# Appendix: Fixed carrier energy in the charge-to-breakdown law

## The law and its premises

Hydrogen is released from Si–H bonds at a silicon anode when tunnelling electrons excite the bond vibration one quantum at a time. If the carrier energy is held fixed and breakdown requires a fixed released fraction, the time to breakdown $t$ and the injected charge per area $Q=Jt$ obey

$$t\propto J^{-N},\qquad Q\propto J^{1-N},$$

where $J$ is the magnitude of the electron current density and $N$ is the number of vibrational steps to release. This appendix examines the condition of fixed carrier energy. In a voltage sweep of a thin oxide, the voltage that raises $J$ also raises the energy with which electrons reach the anode.

The bond is a harmonic ladder with levels $n=0,\dots,N-1$, and reaching level $N$ means release. The upward rate from $n$ to $n+1$ is $(n+1)u$ and the downward rate from $n$ to $n-1$ is $nv$. Carriers cause all upward steps, so $u=aJ$. The relaxation rate $v$ depends on neither current nor voltage, and $u/v\to0$. All bonds are identical and the stress is constant in time.

## From the ladder to the law

Let each released bond be counted and replaced by an intact bond in its ground level. The stationary occupations $P_n$ then carry the same net flux $R$ through every link:

$$R=(n+1)\left(uP_n-vP_{n+1}\right),\qquad n=0,\dots,N-1,\qquad P_N=0.$$

Solving for $P_n$ and iterating down from the top gives

$$P_0=R\sum_{k=0}^{N-1}\frac{1}{(k+1)u}\left(\frac{v}{u}\right)^k .$$

The term $k$ divided by the last term is $\frac{N}{k+1}(u/v)^{N-1-k}$, which vanishes for $k<N-1$ as $u/v\to0$. The last term therefore gives the leading behaviour. In the same limit $P_n/P_0\to(u/v)^n$, so that normalisation gives $P_0\to1$. The release rate per bond is

$$R\simeq\frac{N u^N}{v^{N-1}}=\frac{N(aJ)^N}{v^{N-1}} .$$

Between releases the bond relaxes to its ground level on a scale set by $v$, while $R/v\to0$. Release is then a process with constant rate, and the fraction released after time $t$ is $F=1-e^{-Rt}$. A fixed $F$ at breakdown gives

$$t=\frac{-\ln(1-F)}{R}\propto (aJ)^{-N}.$$

This is the step at which the assumption enters. The ladder determines the power of the product $aJ$. Replacing $(aJ)^{-N}$ by $J^{-N}$ requires $a$ to stay constant while $J$ changes. The coefficient $a$ measures how effectively an arriving electron excites the bond, and it depends on the electron energy $E$.

## The first correction

Take a reference point on the voltage sweep, with current density $J_r$, coefficient $a_r$ and breakdown time $t_r$. Along the sweep $a$ is a function of $J$, because both are functions of the oxide voltage $V$. To first order in $\ln(J/J_r)$,

$$\ln\frac{a}{a_r}=s\,\ln\frac{J}{J_r},\qquad
s=\frac{\lambda_a}{\lambda_J},\qquad
\lambda_a=\frac{d\ln a}{d\ln V},\quad
\lambda_J=\frac{d\ln J}{d\ln V},$$

with the derivatives taken at the reference point. Inserting this in $t\propto(aJ)^{-N}$ gives

$$\frac{t}{t_r}=\left(\frac{J}{J_r}\right)^{-N(1+s)},\qquad
\frac{Q}{Q_r}=\left(\frac{J}{J_r}\right)^{1-N(1+s)} .$$

Both exponents shift by $-Ns$. The small change of $a$ at each current step is multiplied by the number of steps on the ladder. If $J$ is instead varied through the electron supply of the cathode at fixed $V$, then $E$ and $a$ stay fixed, $s=0$, and the original law returns.

## Current and energy in a thin oxide

The size of $s$ follows from a model of the oxide. Its thickness is $d=$ 2 nm. The full voltage $V>0$ drops across the oxide, and the electrodes have equal band alignment. Electrons start at the conduction-band edge of the cathode and cross without energy loss. They arrive at the anode with energy $E=eV$ above its conduction-band edge, where $e$ is the elementary charge.

The barrier at distance $x$ from the cathode is $\phi-eVx/d$, without image-force lowering. The assumed barrier height is $\phi=$ 3.1 eV, and the assumed tunnelling mass is $m=$ 0.5 free-electron masses. For $eV<\phi$ the barrier extends through the whole oxide. With a voltage-independent supply factor $J_0$, the Wentzel–Kramers–Brillouin expression for the current density is

$$J=J_0e^{-S},\qquad
S=\frac{2}{\hbar}\int_0^d\sqrt{2m\left(\phi-\frac{eVx}{d}\right)}\,dx .$$

Define $w=eV/\phi$ and $S_0=2d\sqrt{2m\phi}/\hbar$. Then

$$S=S_0\int_0^1\sqrt{1-wz}\,dz
=\frac{2S_0}{3w}\left[1-(1-w)^{3/2}\right].$$

Since $\ln J=\ln J_0-S$, differentiation gives

$$\lambda_J=-w\frac{dS}{dw}=S-S_0\sqrt{1-w}
=S_0\int_0^1\frac{wz}{2\sqrt{1-wz}}\,dz .$$

For the excitation coefficient, the model assumes a power law above the energy of one vibrational quantum $\hbar\omega$:

$$a\propto(E-\hbar\omega)^p,\qquad
\lambda_a=\frac{p\,eV}{eV-\hbar\omega}.$$

The assumed values are $\hbar\omega=$ 0.25 eV, $p=$ 1 and $N=$ 10. The correction is therefore

$$s=\frac{p\,eV}{(eV-\hbar\omega)\left(S-S_0\sqrt{1-w}\right)},
\qquad \hbar\omega<eV<\phi .$$

The integral for $\lambda_J$ has an integrand that grows with $w$ for every $z>0$, so $\lambda_J$ rises with voltage. The factor $\lambda_a=p/(1-\hbar\omega/eV)$ falls with voltage. Hence $s$ falls as $V$ rises throughout the stated range, and the correction to the exponent is larger at the lower voltage.

## Size of the correction

For this oxide $S_0=$ 25.5. The table gives the local slopes and exponents at three voltages. The time exponent is $-N(1+s)$ and the charge exponent is $1-N(1+s)$.

| $V$ (V) | $\lambda_J$ | $\lambda_a$ | $s$ | Time exponent | Charge exponent |
|---:|---:|---:|---:|---:|---:|
| 1.5 | 3.79 | 1.20 | 0.317 | −13.2 | −12.2 |
| 2.0 | 5.59 | 1.14 | 0.204 | −12.0 | −11.0 |
| 2.5 | 8.07 | 1.11 | 0.138 | −11.4 | −10.4 |

At fixed carrier energy the two exponents would be −10 and −9. At 2.5 V the correction shifts each of them by −1.38, and at 1.5 V by −3.17. These shifts belong to the model with its assumed barrier, mass and excitation law.

The correction also changes the ladder length inferred from a measured slope. If the time exponent at 2.5 V were read as $-N$, the inferred number of steps would be 11.4 instead of 10. The corresponding ladder energy $N\hbar\omega$ would be 2.84 eV instead of 2.50 eV. Within the model, the ladder length follows from the magnitude $n_{\mathrm{obs}}$ of the observed time exponent as

$$N=\frac{n_{\mathrm{obs}}}{1+s}.$$

## Effect on a lifetime projection

Consider a projection from a stress voltage $V_s=$ 2.5 V to a lower voltage $V_l=$ 2.0 V. Subscripts $s$ and $l$ on $J$, $a$ and $t$ refer to these voltages, and $s_s$ is the correction $s$ evaluated at $V_s$. The current density falls by the factor

$$\frac{J_s}{J_l}=e^{S(V_l)-S(V_s)},$$

which equals 4.46. The fixed-energy law with the true $N$ lengthens the breakdown time by $(J_s/J_l)^N$, or 3.14 × 10⁶. The first correction multiplies this by

$$G_1=\left(\frac{J_s}{J_l}\right)^{Ns_s},$$

which equals 7.84. Without expansion in $\ln J$, the model gives the multiplier

$$G=\left(\frac{a_s}{a_l}\right)^N
=\left(\frac{eV_s-\hbar\omega}{eV_l-\hbar\omega}\right)^{Np},$$

which equals 12.3. On a logarithmic scale the first correction supplies 82.0 percent of the full change.

The order $G>G_1>1$ follows from the voltage dependence of $s$. Integration of $d\ln a=s\,d\ln J$ gives

$$\ln G=N\int_{\ln J_l}^{\ln J_s}s\,d\ln J .$$

Every point below the stress voltage has a larger $s$ than the stress point, so the integral exceeds $s_s\ln(J_s/J_l)$. Fixed carrier energy therefore underestimates the lifetime at the lower voltage when the true $N$ is used. A power law with the corrected exponent at the stress voltage reduces this underestimate but does not remove it.

Compared with the full multiplier $G$, the first correction $G_1$ falls further short the lower the voltage $V_l$ to which the lifetime is projected. Both are plotted relative to the fixed-energy law for $V_s=$ 2.5 V, $d=$ 2 nm, $N=$ 10 and $p=$ 1, with the barrier, mass and vibrational quantum also kept at their assumed values. They start together at 1 at the stress voltage, and at $V_l=$ 1.5 V they reach 360 for $G$ and 49 for $G_1$.

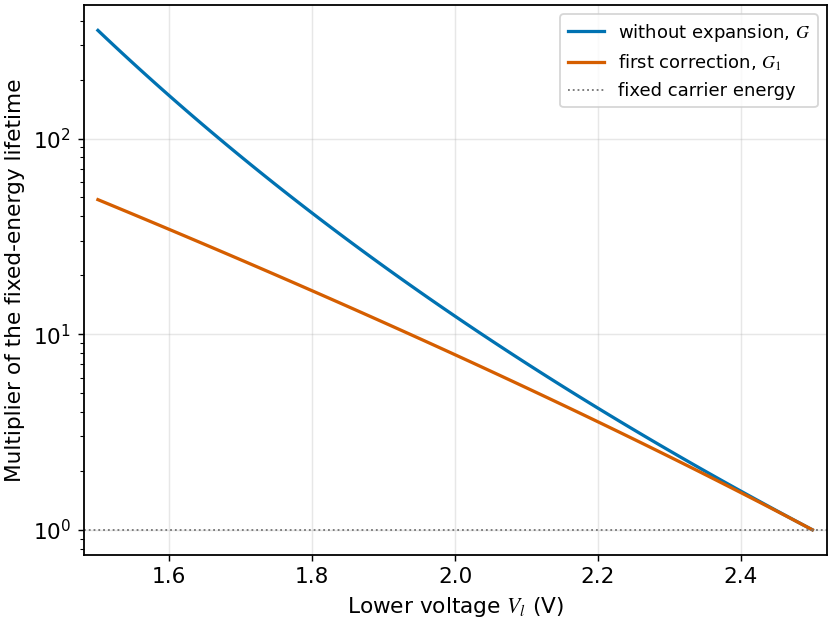

The injected charge contains the same multipliers. From $Q=Jt$,

$$\frac{Q_l}{Q_s}=\left(\frac{J_s}{J_l}\right)^{N-1}G .$$

The current ratio enters with one power fewer than in the time ratio, while $G$ enters unchanged.

## Dependence on the model inputs

The correction is proportional to the power $p$ in the excitation law. Doubling $p$ doubles $s$ and doubles the shift of both exponents.

The thickness enters through $S_0\propto d$. At fixed $V$, $\phi$ and $m$, this gives $\lambda_J\propto d$ and hence $s\propto1/d$. A thinner oxide needs a larger voltage change for the same relative change of current, and the carrier energy moves further with it.

A supply factor that varies with voltage also changes the result. If $J_0\propto V^r$, the current slope becomes $\lambda_J+r$, and

$$s=\frac{\lambda_a}{\lambda_J+r}.$$

For $r=1$ at 2.5 V this gives $s=$ 0.122, compared with 0.138 for constant $J_0$. The shift of each exponent is then −1.22.

For a voltage sweep, the corrected local law is thus

$$t\propto J^{-N(1+s)},\qquad Q\propto J^{1-N(1+s)},\qquad
s=\frac{d\ln a/d\ln V}{d\ln J/d\ln V}.$$

It rests on single-quantum excitation by carriers, a relaxation rate independent of stress, the limit $u/v\to0$, and a fixed released fraction at breakdown.